# Open SSEP for K⁺ in a hollandite tunnel: what does repulsion between the ions change?

## Question

I model K⁺ in one hollandite tunnel as an open symmetric simple exclusion process (SSEP). There are $L$ sites with occupations $n_i=0$ or $1$, and an ion hops to an empty neighbouring site at rate 1. Ions enter an empty site 1 at rate $\alpha$ and leave it at rate $\gamma$. At site $L$ they enter at rate $\delta$ and leave at rate $\beta$. With

$$\rho_a=\frac{\alpha}{\alpha+\gamma},\quad \rho_b=\frac{\delta}{\beta+\delta},\quad a=\frac1{\alpha+\gamma},\quad b=\frac1{\beta+\delta},$$

the steady profile and the current from left to right are

$$\langle n_i\rangle_0=\frac{\rho_a(L+b-i)+\rho_b(i-1+a)}{L+a+b-1},\qquad J_0=\frac{\rho_a-\rho_b}{L+a+b-1}.\tag{1}$$

My ions are charged, yet (1) contains no interaction energy. Where does the derivation assume that there is none? What is the first correction if neighbours repel, and how large is it when exchange at the mouths is slow, $a,b\gg L$?

## Answer

The assumption is that the rate of an allowed jump does not depend on the occupation of the surrounding sites. I will drop it by adding a nearest-neighbour repulsion.

Take $L\ge3$, four positive and constant mouth rates, and no electric field along the tunnel. Time is measured in units of $1/\Gamma$, where $\Gamma$ is the hop rate of an isolated ion. Brackets denote steady-state means, and a subscript 0 on a mean marks the case without repulsion. Abbreviate

$$\Delta=\rho_a-\rho_b\neq0,\qquad N=L+a+b-1,\qquad x_i=i+a-1,$$

so that (1) reads $\langle n_i\rangle_0=\rho_a-x_iJ_0$ and $J_0=\Delta/N$.

### Where the assumption enters

In a given configuration, the expected current across the bond from $i$ to $i+1$ is

$$j_i=n_i(1-n_{i+1})-n_{i+1}(1-n_i)=n_i-n_{i+1}.$$

The products cancel because the forward and backward jumps carry the same constant rate. The mouth currents are linear too: $(\rho_a-n_1)/a$ on the left and $(n_L-\rho_b)/b$ on the right. The equations for the mean occupations therefore close. In the steady state all mean currents are equal:

$$aJ_0=\rho_a-\langle n_1\rangle_0,\qquad J_0=\langle n_i\rangle_0-\langle n_{i+1}\rangle_0,\qquad bJ_0=\langle n_L\rangle_0-\rho_b .$$

Adding the two mouth equations and the $L-1$ bond equations gives $NJ_0=\Delta$, and the partial sums give the profile. Thus $N$ is a series resistance, to which the mouths contribute $a+b$ and each bond contributes 1.

### Dropping it

Give a configuration the energy $V\sum_i n_in_{i+1}$ with $V\ge0$, and at temperature $T$ define

$$\varepsilon=\frac{V}{k_BT},\qquad u=e^{\varepsilon}-1 .$$

The rates need a further premise. I take Arrhenius jumps over saddle points whose energies are unaffected by the neighbours. An ion with an occupied site behind it starts higher by $V$, so it jumps faster by the factor $e^\varepsilon$. With the convention $n_0=n_{L+1}=0$, the rates of allowed moves are:

- $1+un_{i-1}$ for the jump $i\to i+1$, and $1+un_{i+2}$ for the reverse jump;
- $\gamma(1+un_2)$ and $\beta(1+un_{L-1})$ for leaving the tunnel;
- $\alpha$ and $\delta$, as before, for entering it.

The ratio of forward to backward hop rates is $e^{\varepsilon(n_{i-1}-n_{i+2})}$, as detailed balance requires. All comparisons below hold $\alpha,\beta,\gamma,\delta$ fixed, so $\rho_a$ and $\rho_b$ keep their definitions as ratios of rates.

The bond current becomes

$$j_i=n_i(1-n_{i+1})(1+un_{i-1})-n_{i+1}(1-n_i)(1+un_{i+2}).$$

It contains pairs and triples, so the equations for $\langle n_i\rangle$ no longer close. Multiplying out shows that it is still a difference:

$$j_i=h_i-h_{i+1},\qquad h_i=n_i+uq_i,\qquad q_i=n_{i-1}n_i+n_in_{i+1}-n_{i-1}n_in_{i+1}.\tag{2}$$

The quantity with a linear profile is now $\langle h_i\rangle$. At the ends, $q_1=n_1n_2$ and $q_L=n_{L-1}n_L$; call their means $P_a$ and $P_b$. Using $a\gamma=1-\rho_a$ and $b\beta=1-\rho_b$, the left mouth, the sum over all bonds and the right mouth give

$$\begin{aligned}aJ&=\rho_a-\langle n_1\rangle-u(1-\rho_a)P_a,\\ (L-1)J&=\langle n_1\rangle-\langle n_L\rangle+u(P_a-P_b),\\ bJ&=\langle n_L\rangle-\rho_b+u(1-\rho_b)P_b .\end{aligned}$$

Their sum is

$$NJ=\Delta+u\,(\rho_aP_a-\rho_bP_b),\tag{3}$$

and stopping the sum at site $i$ gives

$$\langle n_i\rangle=\rho_a-x_iJ+u\,\big(\rho_aP_a-\langle q_i\rangle\big).\tag{4}$$

Both hold for any $u\ge0$. The process is a finite irreducible Markov chain with rates linear in $u$, so its steady state is a rational function of $u$, regular at $u=0$. Every unknown correlation in (3) and (4) already carries a factor $u=\varepsilon+O(\varepsilon^2)$. To first order we may therefore evaluate these correlations in the plain SSEP.

### The correlations of the plain SSEP

Put $m_i=n_i-\rho_a$ and $M_k=\langle m_{i_1}\cdots m_{i_k}\rangle_0$ for sites $i_1<\dots<i_k$. The claim is

$$M_k=(-\Delta)^k\prod_{r=1}^{k}\frac{\xi_r}{N-r+1},\qquad \xi_r=x_{i_r}-r+1 .\tag{5}$$

To prove it, note that the bulk dynamics swaps the contents of each bond at rate 1. A swap changes the product when exactly one end of the bond is among the chosen sites, and it then moves that index by one step. The left mouth adds $-M_k/a$ to $dM_k/dt$ if $i_1=1$. The right mouth adds $(-\Delta M_{k-1}-M_k)/b$ if $i_k=L$, where $M_{k-1}$ omits the last index and $M_0=1$.

Now split the indices into runs of adjacent sites. Within a run all $\xi_r$ are equal. Moving its first index to the left lowers one factor by 1, and moving its last index to the right raises an equal factor by 1, so the two changes cancel.

The mouths preserve this cancellation. If $i_1=1$, then $\xi_1=a$, and $-M_k/a$ is just the change from lowering $\xi_1$ by 1. If $i_k=L$, then $\xi_k=N-k+1-b$, and the mouth term equals $-\Delta M_{k-1}/(N-k+1)$, the change from raising $\xi_k$ by 1.

Hence (5) is stationary. Given $M_{k-1}$, the equations for $M_k$ are those of walkers that are eventually absorbed at a mouth, so their solution is unique.

Substituting $n_i=\rho_a+m_i$ gives the probabilities that two or three adjacent sites are occupied, the first of them having $x_i=x$:

$$G_2(x)=\rho_a^2-\rho_aJ_0(2x+1)+\frac{\Delta^2x^2}{N(N-1)},$$

$$G_3(x)=\rho_a^3-3\rho_a^2J_0(x+1)+\frac{\rho_a\Delta^2(3x^2+3x+1)}{N(N-1)}-\frac{\Delta^3x^3}{N(N-1)(N-2)} .$$

At zeroth order $P_a=G_2(a)$, and

$$P_b=G_2(N-b-1)=\rho_b^2+\rho_bJ_0(2b+1)+\frac{\Delta^2b^2}{N(N-1)} .$$

### The first correction

Inserting these in (3) gives

$$J=J_0\left[1+\kappa\varepsilon+O(\varepsilon^2)\right],$$

$$\kappa=\rho_a^2+\rho_a\rho_b+\rho_b^2-\frac{(2a+1)\rho_a^2+(2b+1)\rho_b^2}{N}+\frac{\Delta\,(a^2\rho_a-b^2\rho_b)}{N(N-1)} .\tag{6}$$

Equation (4) then gives the profile,

$$\langle n_i\rangle-\langle n_i\rangle_0=\varepsilon\left[\rho_aG_2(a)-x_iJ_0\kappa-\langle q_i\rangle_0\right]+O(\varepsilon^2).\tag{7}$$

Here $\langle q_i\rangle_0=G_2(x_i-1)+G_2(x_i)-G_3(x_i-1)$ for $1<i<L$, while at the two ends it takes the zeroth-order values of $P_a$ and $P_b$.

For equal mouths, $a=b$, we have $N-2a-1=L-2$, and (6) becomes

$$\kappa=\rho_a\rho_b+\frac{L-2}{N}\,(\rho_a^2+\rho_b^2)+\frac{a^2\Delta^2}{N(N-1)} .\tag{8}$$

Each term is positive, so with these rates a weak repulsion increases the magnitude of the current.

Write $\bar\rho=(\rho_a+\rho_b)/2$. When the bulk controls the current ($L\to\infty$ at fixed $a$), $\kappa\to3\bar\rho^2+\Delta^2/4$. When the mouths control it ($a\to\infty$ at fixed $L$), $\kappa\to\bar\rho^2$. Slow mouths thus reduce the relative correction by a factor of at least 3 between these limits, but they do not remove it.

The fall of $\kappa$ is centred near $a\approx L/2$, where the mouths supply half of the resistance $N$. The figure shows (8) against $a=b$ for three tunnel lengths, with assumed reservoirs $\rho_a$ = 0.9 and $\rho_b$ = 0.6. With fast mouths the longer tunnels come close to the bulk limit of 1.71, while for $a\gg L$ all three curves level off at $\bar\rho^2$ = 0.562.

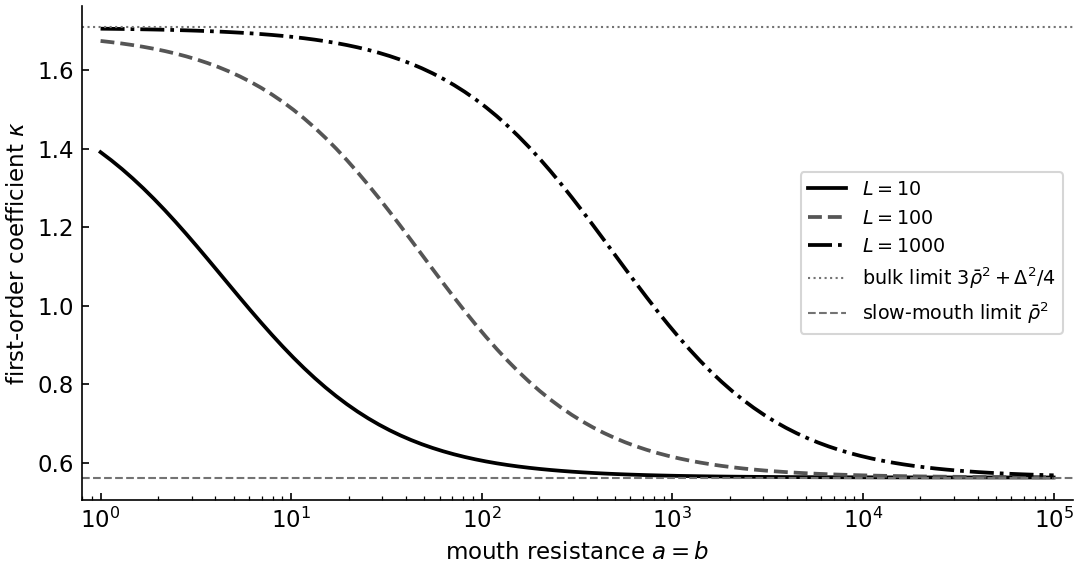

In the slow-mouth limit the shift (7) tends to $-2\varepsilon\bar\rho^2(1-\bar\rho)$ on the interior sites. On the two end sites, which have one neighbour each, it tends to half of that.

### Size for a model tunnel

Take a temperature of 500 K and the following assumed parameters:

- $L$ = 100 sites and a hop rate $\Gamma$ = 1 ns⁻¹;
- equal slow mouths with $a=b$ = 1000;
- reservoirs with $\rho_a$ = 0.9 and $\rho_b$ = 0.6;
- a repulsion $V$ = 10 meV.

The numbers that follow belong to this model and are not measured properties of a hollandite.

The mouths supply 95.3 % of the resistance $N$, and (1) gives a current $\Gamma J_0$ of 1.43 × 10⁵ ions per second. With $\varepsilon$ = 0.232 and $\kappa$ = 0.615 from (8), **the first correction raises the current by 14.3 %**, to 1.63 × 10⁵ ions per second.

Two further assumed values of $a$, with everything else unchanged, show the effect of the mouths:

| $a=b$ | Mouth share of $N$ (%) | $\kappa$ | $\kappa\varepsilon$ (%) |
|---|---|---|---|
| 1 | 1.98 | 1.68 | 38.9 |
| 50 | 50.3 | 1.12 | 26.0 |
| 1000 | 95.3 | 0.615 | 14.3 |
| $\to\infty$ | 100 | 0.562 | 13.1 |

For the slow mouths of the model tunnel, (1) and (7) give this profile:

| Site | $\langle n_i\rangle_0$ | First-order shift |
|---|---|---|
| $1$ | 0.7571 | -0.0337 |
| $2$ | 0.7569 | -0.0660 |
| $L/2$ | 0.7501 | -0.0649 |
| $L-1$ | 0.7431 | -0.0638 |
| $L$ | 0.7429 | -0.0308 |

Without repulsion the occupation falls by $(L-1)J_0$ = 0.0141 along the whole tunnel. The correction adds a step of 0.0323 between sites 1 and 2, which is larger than that entire fall. It also lifts site $L$ above site $L-1$, so the first-order profile is no longer monotonic.

### The higher orders for slow mouths

The remainder can be found in the limit where all four mouth rates go to zero in fixed ratios, at fixed $L$ and $\varepsilon$. Between exchanges the tunnel then relaxes to the canonical Gibbs distribution for its current number of ions.

That distribution is symmetric under reflection. The two mouths therefore change the number of ions as a single mouth would, with entry rate $\alpha+\delta$ and exit rate $(\gamma+\beta)e^{\varepsilon n_2}$. These rates obey detailed balance with the grand canonical distribution of fugacity

$$z=\frac{\alpha+\delta}{\gamma+\beta},$$

which equals $\bar\rho/(1-\bar\rho)$ for equal mouths.

In this distribution, filling site 1 multiplies the weight of a configuration by $ze^{-\varepsilon n_2}$, so $\langle n_1e^{\varepsilon n_2}\rangle=z\langle1-n_1\rangle$. Also $\langle1-n_1\rangle=Z_{L-1}/Z_L$, where $Z_L$ is the grand partition function of $L$ sites. To leading order in the mouth rates, the current through the left mouth is then $J=(\alpha-\gamma z)Z_{L-1}/Z_L$. The repulsion acts on it through the probability that the end site is empty. At $\varepsilon=0$ that probability is $1/(1+z)$, so

$$\frac{J}{J_0}\to(1+z)\,\frac{Z_{L-1}}{Z_L}.$$

With $w=e^{-\varepsilon}$, the partition function is a product of transfer matrices:

$$Z_L=\begin{pmatrix}1&0\end{pmatrix}\begin{pmatrix}1&z\\1&zw\end{pmatrix}^{L}\begin{pmatrix}1\\1\end{pmatrix}.$$

If we next let $L$ grow, $Z_L/Z_{L-1}$ tends to the larger eigenvalue $\lambda$, and

$$\frac{J}{J_0}\to\frac{1+z}{\lambda},\qquad \lambda=\frac{1+zw+\sqrt{(1-zw)^2+4z}}{2}.\tag{9}$$

For equal mouths this expands to $1+\bar\rho^2\varepsilon+O(\varepsilon^2)$, in agreement with the slow-mouth limit of (8).

With equal mouths, the model reservoirs give $z$ = 3. For the repulsion above and two larger assumed values, the relative increase of the current in this limit is:

| $V$ (meV) | $\varepsilon$ | First order, $\bar\rho^2\varepsilon$ (%) | All orders, from (9) (%) |
|---|---|---|---|
| 10 | 0.232 | 13.1 | 12.6 |
| 30 | 0.696 | 39.2 | 33.5 |
| 100 | 2.32 | 131 | 65.6 |

The first-order term overestimates the increase in each row: by 3.9 % of its value in the first, and by a factor of 2.0 in the last.

By the Perron–Frobenius theorem, $\lambda$ increases with the matrix entry $zw$. The ratio (9) therefore rises monotonically with $V$, from 1 at $V=0$ towards $2(1+z)/(1+\sqrt{1+4z})$ as $w\to0$. For nearest-neighbour repulsion, fixed saddle energies, no field and a long tunnel in the slow-mouth limit, the current with these reservoirs and equal mouths exceeds the value in (1) by at most 73.7 %, whatever the strength of the repulsion.